# One curve for donor freeze-out

Cool a doped semiconductor and its electrons return to the donors. The calculation here follows this in a model with germanium-like values and no acceptors. $N$ is the donor density, $n$ the density of free electrons, and $k=(N_c/2)\,e^{-E_d/k_BT}$ a density set by the conduction-band density of states $N_c$, the donor binding energy $E_d$ and the temperature $T$. In the model, $E_d$ shrinks as $N$ grows.

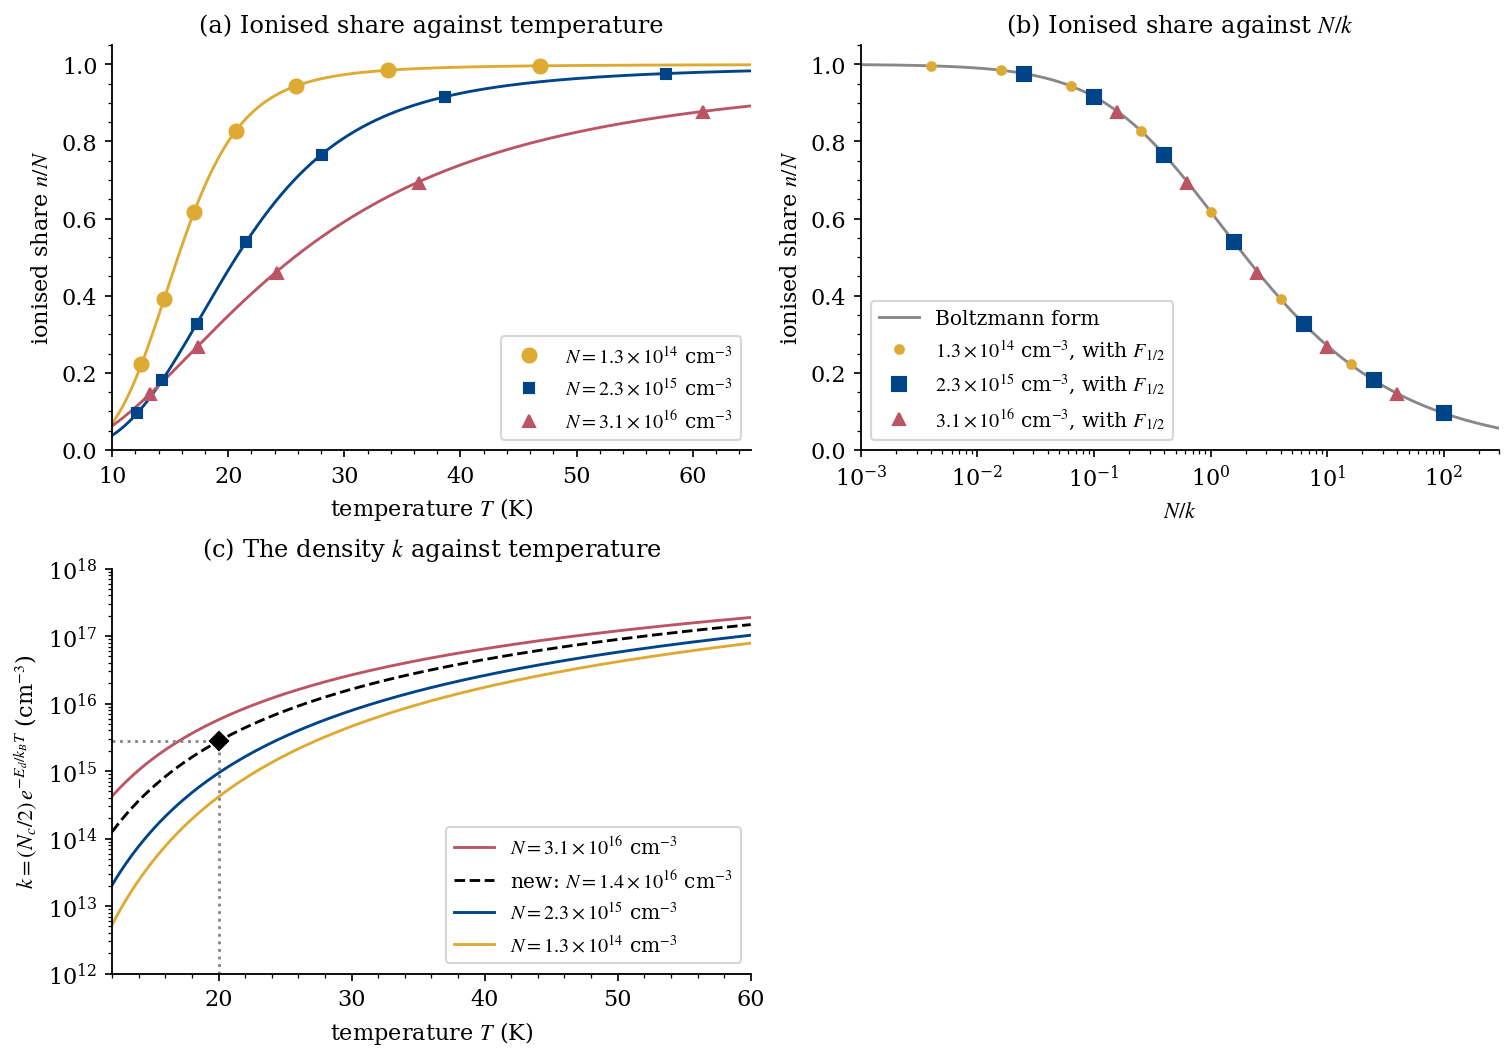

## The law

**1. Three separate curves in (a) become one in (b). What relation makes this possible?**

Ionisation is a dissociation: a neutral donor splits into an electron and a charged donor. Both products have density $n$, so mass action gives $n^2/(N-n)=k$. With the share $s=n/N$,

$$\frac{s^2}{1-s}=\frac{k}{N}.$$

Only the ratio $N/k$ remains. The markers in (b) were solved with full Fermi–Dirac statistics, yet they lie on the grey Boltzmann curve: the free electrons are dilute enough for the simpler law.

## Using it

**2. A new sample has $N=1.4\times10^{16}$ cm⁻³. What share of its donors is ionised at 20 K?**

Read $k$ at the black diamond in (c) and divide $N$ by it. The ratio is about 5. Above that position in (b), the grey curve stands at about 0.36. The law confirms it: $0.36^2/0.64\approx0.20$, or one fifth. The free-electron density is therefore about $5\times10^{15}$ cm⁻³.

**3. How warm must this sample be for 62% of its donors to be ionised?**

In (b), a share of 0.62 belongs to $N/k=1$. The task is now to find where $k$ equals the sample's own donor density. Follow the dashed curve in (c) up to $1.4\times10^{16}$ cm⁻³, then go down to the temperature axis: just under 30 K. No new ionisation curve had to be calculated.

**4. In (a), the red and blue curves cross near the lower left. What difference in binding energy does the crossing reveal?**

Equal shares mean equal $N/k$. At the crossing, the two values of $k$ must therefore differ by the same factor as the donor densities, $3.1\times10^{16}/2.3\times10^{15}\approx13.5$. Panel (c) shows this as a gap of slightly more than one decade between red and blue at that temperature.

Since $N_c$ is the same for both samples, the whole factor comes from the exponential:

$$\Delta E_d=k_BT\ln 13.5.$$

The crossing lies at about 14 K, where $k_BT\approx1.21$ meV, so $\Delta E_d\approx3.1$ meV. Two points of equal share have served as an energy measurement.

Below the crossing, the more heavily doped sample has the *larger* ionised share. With one fixed $E_d$ this could not happen: both samples would share the same $k$, and more donors would always mean a smaller ionised share.

Time and hardware: the calculation behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
